# The Grote–Hynes frequency: one root and its bounds

### 1. Beside the equation: what is to be proved

The Grote–Hynes frequency of a parabolic barrier of frequency $\omega_b$, with friction kernel $\gamma(t)$ per unit mass, is the positive solution $\lambda$ of

$$\lambda^2+\lambda\,g(\lambda)=\omega_b^2,\qquad g(s)=\int_0^\infty e^{-st}\gamma(t)\,dt. \tag{1}$$

All frequencies are angular. The initial value $\gamma(0)$ is a squared frequency. The static friction $g(0)$, defined as the limit of $g(s)$ for $s\to0^+$, is a frequency. We show that (1) has one positive root, bound it by means of $\gamma(0)$, and compare it with the Kramers value built from $g(0)$. There are three premises.

- **P1.** The motion is classical, and the potential is quadratic about the saddle point, with $\omega_b>0$.
- **P2.** The bath consists of harmonic oscillators of strictly positive frequencies, coupled bilinearly to the reaction coordinate.
- **P3.** The total coupling is finite and nonzero: $0<\gamma(0)<\infty$.

### 2. Beside the Hamiltonian: two different curvatures

In mass-weighted coordinates, with $q$ the reaction coordinate and $x_j$ the $N$ bath coordinates, P1 and P2 read

$$H=\frac{p^2}{2}-\frac{\omega_b^2q^2}{2}+\sum_{j=1}^N\left[\frac{p_j^2}{2}+\frac{\omega_j^2}{2}\left(x_j-\frac{c_jq}{\omega_j^2}\right)^2\right]. \tag{2}$$

Put $k_j=c_j^2/\omega_j^2\ge0$. If the bath relaxes to $x_j=c_jq/\omega_j^2$ at each $q$, the squares vanish and the curvature along $q$ is $-\omega_b^2$. A Boltzmann integral over the $x_j$ gives a factor independent of $q$, so this is also the curvature of the potential of mean force. If the bath is clamped instead, the curvature is $-\omega_b^2+\sum_jk_j$. Throughout, $\omega_b$ refers to the relaxed bath.

### 3. Beside the kernel: why its weights are positive

Hamilton's equations are

$$\ddot q=\omega_b^2q+\sum_jc_jy_j,\qquad \ddot x_j+\omega_j^2x_j=c_jq,$$

where $y_j=x_j-c_jq/\omega_j^2$. The second is a driven oscillator, solved by

$$x_j(t)=x_j(0)\cos\omega_jt+\frac{p_j(0)}{\omega_j}\sin\omega_jt+\frac{c_j}{\omega_j}\int_0^t\sin\omega_j(t-t')\,q(t')\,dt'.$$

Integration by parts turns the last term into

$$\frac{c_j}{\omega_j^2}\left[q(t)-q(0)\cos\omega_jt-\int_0^t\cos\omega_j(t-t')\,\dot q(t')\,dt'\right].$$

The term in $q(t)$ cancels in $y_j$. Substitution into the first equation gives the generalized Langevin equation

$$\ddot q=\omega_b^2q-\int_0^t\gamma(t-t')\,\dot q(t')\,dt'+F(t),\qquad \gamma(t)=\sum_jk_j\cos\omega_jt, \tag{3}$$

with $F(t)=\sum_jc_j[y_j(0)\cos\omega_jt+p_j(0)\sin(\omega_jt)/\omega_j]$. Hence $\gamma(0)=\sum_jk_j$ is the clamped curvature minus the relaxed one.

To cover discrete and continuous baths together, write

$$\gamma(t)=\int\cos\omega t\;d\mu(\omega), \tag{4}$$

where $\mu$ is a non-negative weight on $\omega>0$ with total $\gamma(0)$. A discrete bath puts the weight $k_j$ at $\omega_j$. The positivity belongs to $\mu$; it does not imply $\gamma(t)\ge0$, as a single cosine shows.

### 4. Beside the root: why it is a growth rate

Denote Laplace transforms by a hat. The convolution in (3) becomes $g(s)[s\hat q-q(0)]$, so

$$\hat q(s)=\frac{[s+g(s)]\,q(0)+\dot q(0)+\hat F(s)}{D(s)},\qquad D(s)=s^2+s\,g(s)-\omega_b^2.$$

By (4), $|\gamma(t)|\le\gamma(0)$, so $g$ is analytic for $\operatorname{Re}s>0$. So is $\hat F$ when $F$ is bounded, as it is for a finite bath. Any pole of $\hat q$ in that half-plane is therefore a zero of $D$, and a simple pole at $s=\lambda$ contributes a term proportional to $e^{\lambda t}$. The condition $D(\lambda)=0$ is (1).

### 5. Beside "monotonic": the function is $s\,g(s)$

The transform of $\cos\omega t$ is $s/(s^2+\omega^2)$. The integrals over $t$ and $\omega$ may be interchanged by Fubini's theorem, since $e^{-st}$ is integrable for $s>0$ and the total weight is finite. Thus

$$h(s)\equiv s\,g(s)=\int\frac{s^2}{s^2+\omega^2}\,d\mu(\omega). \tag{5}$$

The transform $g$ itself need not be monotonic: for one oscillator it rises up to $s=\omega$ and then falls. For $h$, however, and $s_2>s_1>0$,

$$h(s_2)-h(s_1)=(s_2^2-s_1^2)\int\frac{\omega^2\,d\mu(\omega)}{(s_1^2+\omega^2)(s_2^2+\omega^2)}>0.$$

At each $\omega>0$ the integrand of (5) lies strictly between 0 and 1. It tends to 0 as $s\to0^+$ and to 1 as $s\to\infty$. The constant 1 is integrable by P3, so the dominated convergence theorem gives

$$h(0^+)=0,\qquad h(\infty)=\gamma(0),\qquad 0<h(s)<\gamma(0)\quad\text{for }0<s<\infty. \tag{6}$$

Thus $s\,g(s)$ rises strictly from 0 to $\gamma(0)$.

### 6. Beside "the" positive root: existence and uniqueness

On $s>0$ the function $D(s)=s^2+h(s)-\omega_b^2$ is continuous and strictly increasing. By (6),

$$D(0^+)=-\omega_b^2<0,\qquad D(\omega_b)=h(\omega_b)>0.$$

The intermediate value theorem supplies a root between 0 and $\omega_b$, and strict increase excludes a second positive root. The root is simple, because $D'(\lambda)=2\lambda+h'(\lambda)\ge2\lambda>0$.

The exclusion of zero frequency in P2 enters at the lower end. A weight $k_0$ at $\omega=0$ would add a constant $k_0$ to both $\gamma(t)$ and $h(s)$. Then $D(0^+)=k_0-\omega_b^2$, and there would be no positive root for $k_0\ge\omega_b^2$.

Growing oscillations require a separate argument. For complex $s$ with $\operatorname{Re}s>0$, formula (5) still holds, and $z=s^2$ is neither zero nor a negative real number. Since $z/(z+\omega^2)=1-\omega^2/(z+\omega^2)$,

$$\operatorname{Im}D=\operatorname{Im}z\left[1+\int\frac{\omega^2\,d\mu(\omega)}{|z+\omega^2|^2}\right].$$

The bracket is positive, so $D=0$ forces $z$ to be real and hence positive. Then $s$ is real. **The root $\lambda$ is the single zero of $D$ in the open right half-plane.**

### 7. Beside the two bounds: their origin and their sharpness

Write (1) as $\lambda^2=\omega_b^2-h(\lambda)$. Inserting $0<h(\lambda)<\gamma(0)$ and using $\lambda>0$ gives

$$\boxed{\;\max\left(0,\ \omega_b^2-\gamma(0)\right)<\lambda^2<\omega_b^2\;} \tag{7}$$

With the inequalities written as $\le$, the statement also covers the uncoupled case, where $\gamma=0$ and $\lambda=\omega_b$.

By comment 2, $\omega_b^2$ and $\omega_b^2-\gamma(0)$ are the negatives of the relaxed and clamped curvatures. When $\gamma(0)>\omega_b^2$, the clamped bath turns the barrier into a well. The positive root nevertheless exists, by comment 6.

To see that (7) cannot be tightened, take one oscillator, $\gamma(t)=k\cos\omega_0t$. Multiplying (1) by $\lambda^2+\omega_0^2$ gives

$$\lambda^4+B\lambda^2-\omega_b^2\omega_0^2=0,\qquad B=\omega_0^2+k-\omega_b^2.$$

The two roots for $\lambda^2$ have a negative product, and the positive one is

$$\lambda^2=\frac{\sqrt{B^2+4\omega_b^2\omega_0^2}-B}{2}=\frac{2\omega_b^2\omega_0^2}{\sqrt{B^2+4\omega_b^2\omega_0^2}+B}. \tag{8}$$

Hold $k=\gamma(0)$ fixed. As $\omega_0\to0$, the first form tends to $\tfrac12(|k-\omega_b^2|-k+\omega_b^2)=\max(0,\omega_b^2-k)$. As $\omega_0\to\infty$, $B/\omega_0^2\to1$ and the second form tends to $\omega_b^2$. Both ends are approached, so no narrower interval can be stated from $\omega_b$ and $\gamma(0)$ alone.

### 8. Beside the rate: what the bounds constrain

For a finite bath, the Hessian $K$ of the potential in (2) has the entries $K_{00}=\gamma(0)-\omega_b^2$, $K_{0j}=K_{j0}=-c_j$ and $K_{jj}=\omega_j^2$, the rest being zero. Eliminating the bath rows from the determinant gives

$$\det(K+s^2\mathbb 1)=\left[s^2+K_{00}-\sum_j\frac{c_j^2}{s^2+\omega_j^2}\right]\prod_j(s^2+\omega_j^2).$$

The bracket equals $D(s)$, because $k_j-c_j^2/(s^2+\omega_j^2)=k_js^2/(s^2+\omega_j^2)$. By comment 6, $K$ therefore has one negative eigenvalue, $-\lambda^2$. Letting $s\to0$ gives $\det K=-\omega_b^2\prod_j\omega_j^2\ne0$. The other $N$ eigenvalues $\Omega_i^2$ are consequently positive, and

$$\lambda\prod_i\Omega_i=\omega_b\prod_j\omega_j.$$

In classical harmonic transition-state theory, at fixed saddle energy and reactant partition function, the rate is inversely proportional to the product of the frequencies within the dividing surface. For the surface $q=0$ these are the $\omega_j$. For the surface normal to the unstable mode they are the $\Omega_i$. The unstable coordinate is a combination of $e^{\lambda t}$ and $e^{-\lambda t}$ and changes sign at most once, so under P1 the second surface is not recrossed. The ratio of the second rate to the first is the transmission coefficient

$$\kappa=\frac{\prod_j\omega_j}{\prod_i\Omega_i}=\frac{\lambda}{\omega_b}. \tag{9}$$

For a continuous bath we take the last expression as the definition of $\kappa$. Then (7) reads $\max(0,1-\gamma(0)/\omega_b^2)<\kappa^2<1$.

### 9. Beside the Kramers value: an additional premise

Suppose $g(0)$ is finite. Replacing $g(\lambda)$ by $g(0)$ in (1) gives a quadratic whose positive root is the Kramers value,

$$\lambda_K=\sqrt{\omega_b^2+\frac{g(0)^2}{4}}-\frac{g(0)}{2}. \tag{10}$$

Since $\lambda_K^2-\omega_b^2=-\lambda_Kg(0)$,

$$D(\lambda_K)=\lambda_K\,[g(\lambda_K)-g(0)].$$

Because $D$ increases and vanishes at $\lambda$, it is negative below $\lambda$ and positive above. Therefore

$$\lambda\ge\lambda_K\iff g(\lambda_K)\le g(0), \tag{11}$$

with equality on both sides together.

Now add the premise **P4**: $\gamma(t)\ge0$ for all $t\ge0$, with a finite integral $g(0)$. For $s>0$,

$$g(0)-g(s)=\int_0^\infty(1-e^{-st})\,\gamma(t)\,dt>0.$$

The inequality is strict because $\gamma$ is continuous and $\gamma(0)>0$. By (11), under P1–P4,

$$\boxed{\;\lambda>\lambda_K=\sqrt{\omega_b^2+g(0)^2/4}-g(0)/2\;} \tag{12}$$

P4 does not follow from the other premises. For a finite bath, $g(s)=\sum_jk_js/(s^2+\omega_j^2)$ tends to zero with $s$. Then $\lambda_K=\omega_b$, and (7) gives $\lambda<\lambda_K$. Every finite bath with nonzero coupling thus violates both P4 and (12).

### 10. Beside P4: one phonon with adjustable damping

Add a drag $-\Gamma\dot x$, with $\Gamma>0$, to the equation of a single oscillator of frequency $\omega_0$. Let $C(t)$ be its relaxation from rest:

$$\ddot C+\Gamma\dot C+\omega_0^2C=0,\qquad C(0)=1,\qquad \dot C(0)=0.$$

Its impulse response is $-\dot C/\omega_0^2$, which solves the same equation with initial value 0 and initial slope 1. The integration by parts of comment 3 then gives $\gamma(t)=kC(t)$. Transforming the equation for $C$ yields

$$g(s)=\frac{k\,(s+\Gamma)}{s^2+\Gamma s+\omega_0^2},\qquad g(0)=\frac{k\Gamma}{\omega_0^2}. \tag{13}$$

Inverting the cosine transform (4) gives

$$\frac{d\mu}{d\omega}=\frac2\pi\operatorname{Re}g(i\omega)=\frac2\pi\,\frac{k\Gamma\omega_0^2}{(\omega_0^2-\omega^2)^2+\Gamma^2\omega^2}>0.$$

The damped phonon is therefore a continuous oscillator bath with $\gamma(0)=k$, and (7) holds with the same limits for every $\Gamma$.

The sign of the kernel follows from three cases.

- For $\Gamma<2\omega_0$, put $\omega_1^2=\omega_0^2-\Gamma^2/4$. Then $C=e^{-\Gamma t/2}[\cos\omega_1t+(\Gamma/2\omega_1)\sin\omega_1t]$, which is negative at $t=\pi/\omega_1$.
- For $\Gamma=2\omega_0$, $C=(1+\omega_0t)e^{-\omega_0t}>0$.
- For $\Gamma>2\omega_0$, $C=(r_2e^{-r_1t}-r_1e^{-r_2t})/(r_2-r_1)>0$, where $0<r_1<r_2$, $r_1+r_2=\Gamma$ and $r_1r_2=\omega_0^2$.

Hence P4 is equivalent to $\Gamma\ge2\omega_0$. On the other hand, (13) gives

$$g(s)-g(0)=\frac{k\,s\,[\omega_0^2-\Gamma(\Gamma+s)]}{\omega_0^2\,(s^2+\Gamma s+\omega_0^2)},$$

so that (11) becomes

$$\lambda\ge\lambda_K\iff\Gamma(\Gamma+\lambda_K)\ge\omega_0^2. \tag{14}$$

This is satisfied for every $\Gamma\ge\omega_0$. P4 is thus sufficient for (12) but not necessary.

The quadratic for $\lambda_K$ gives $\Gamma\lambda_K=(\omega_0^2/k)(\omega_b^2-\lambda_K^2)$, and $\lambda_K$ falls as $\Gamma$ grows. The product $\Gamma(\Gamma+\lambda_K)$ therefore rises strictly from zero, and $\lambda-\lambda_K$ changes sign once, at a damping $\Gamma_*<\omega_0$.

### 11. Beside the numbers: an oxygen-vacancy hop in a model of SrTiO₃

Three compiled values are used: the lattice constant $a$ = 3.905 Å (room temperature; Zhang 2017), the static dielectric constant $\varepsilon_s$ = 310 (room temperature; Hong 2013) and the high-frequency dielectric constant $\varepsilon_\infty$ = 5.2 (temperature not stated; Pishtshev 2010). The barrier, charge distribution, phonon frequency and damping are assumed, so the results are the model's.

**Barrier.** An oxygen ion of mass $m$ = 16 amu moves straight into a neighbouring vacant site. The oxygen sites are the face centres of the cubic cell, so the hop length is $d=a/\sqrt2$ = 2.76 Å. With $X=q/\sqrt m$ measured from the midpoint, assume the potential of mean force $V=\tfrac12E_b[1+\cos(2\pi X/d)]$ with $E_b$ = 0.6 eV. Then

$$m\omega_b^2=-V''(0)=\frac{2\pi^2E_b}{d^2},$$

which is 1.55 eV/Å², and $\hbar\omega_b$ = 20.1 meV.

**Coupling.** Treat the ion as a Gaussian charge density $\rho=Q(2\pi\sigma^2)^{-3/2}e^{-r^2/2\sigma^2}$, with assumed $|Q|$ = 2 elementary charges and assumed $\sigma$ = 1 Å, in a homogeneous dielectric. Assign the whole lattice polarization to one dispersionless optical phonon with assumed $\hbar\omega_0$ = 50 meV. All its modes share one frequency, so without damping (3) gives $\gamma(t)=k\cos\omega_0t$.

The potential $\phi$ due to the relaxed phonon is the fully screened potential minus the electronically screened one. In SI units Poisson's equation gives

$$\nabla^2\phi=\frac{\eta\rho}{\varepsilon_0},\qquad \eta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.$$

Displace the charge by $X$. With the phonon relaxed, the polarization energy is independent of $X$, by homogeneity. With the phonon clamped, the part that varies is $U(X)=\int\rho(\mathbf r-X\mathbf e_x)\,\phi(\mathbf r)\,d^3r$. By comment 3, $mk=U''(0)$. Two integrations by parts give $U''(0)=\int\rho\,\partial_x^2\phi\,d^3r$, and spherical symmetry replaces $\partial_x^2$ by $\tfrac13\nabla^2$:

$$mk=\frac{\eta}{3\varepsilon_0}\int\rho^2\,d^3r=\frac{\eta\,Q^2}{24\pi^{3/2}\varepsilon_0\sigma^3}.$$

This is 1.02 eV/Å², so $\gamma(0)/\omega_b^2$ = 0.659. Whatever the phonon frequency and damping, (7) confines $\kappa$ between 0.584 and 1.

**Root.** Here $\omega_0/\omega_b$ = 2.48. For the undamped phonon, (8) gives $\hbar\lambda$ = 19.3 meV and $\kappa$ = 0.956. For three assumed dampings, $\lambda$ follows from (1) with (13), and $\lambda_K$ from (10).

| $\Gamma/\omega_0$ | P4 holds | $g(0)/\omega_b$ | $\lambda_K/\omega_b$ | $\kappa=\lambda/\omega_b$ |
|---|---|---|---|---|
| 0 | no | 0 | 1 | 0.956 |
| 0.2 | no | 0.0531 | 0.974 | 0.939 |
| 1 | no | 0.266 | 0.876 | 0.886 |
| 3 | yes | 0.797 | 0.678 | 0.810 |

All four roots obey (7). In the first two rows $\lambda$ lies below the Kramers value. The order reverses at $\Gamma_*/\omega_0$ = 0.836, the solution of the equality in (14), so the third row has $\lambda>\lambda_K$ although its kernel changes sign. In the last row P4 holds, and (12) raises the lower bound on $\kappa$ from 0.584 to 0.678, while the root itself is 0.810.

The change of order given by (14) appears when $\lambda/\omega_b$ and $\lambda_K/\omega_b$ are plotted against the damping, at fixed $\gamma(0)/\omega_b^2$ = 0.659 and $\omega_0/\omega_b$ = 2.48. The curves cross once, at $\Gamma_*$, well before P4 begins to hold at $\Gamma=2\omega_0$. At strong damping the root stays above the limit 0.584 set by (7), while the Kramers value falls below it, so that (7) is there the better of the two lower bounds.

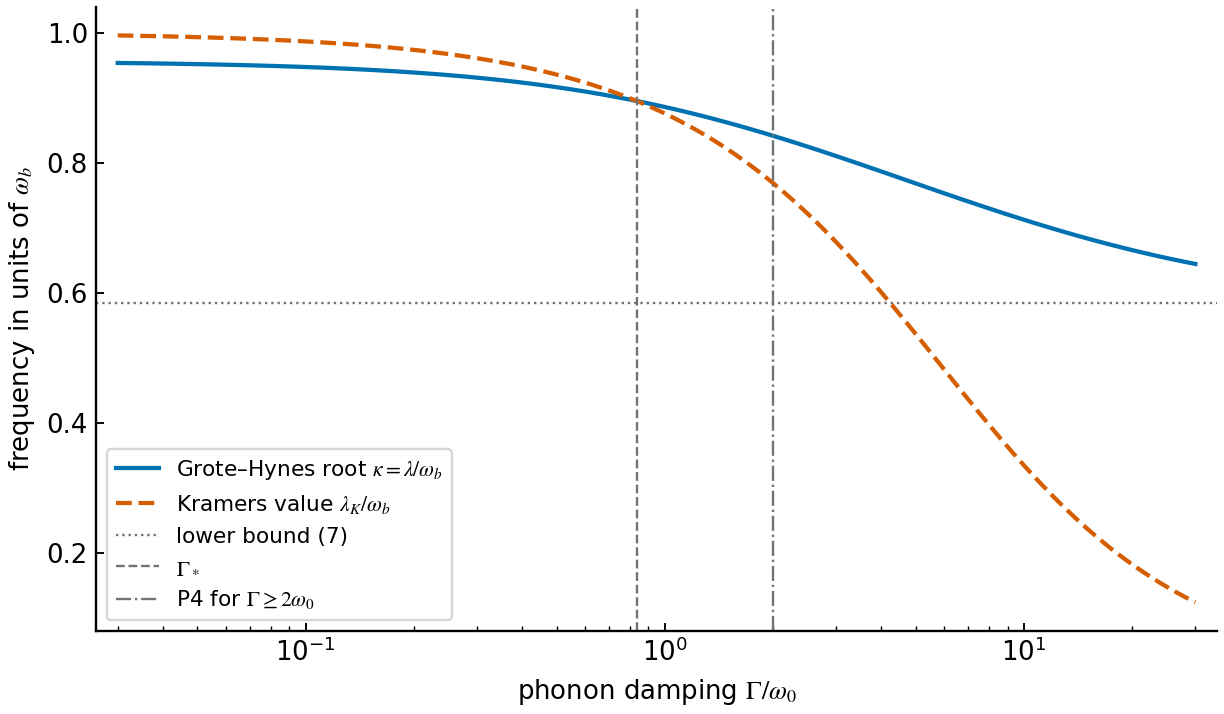

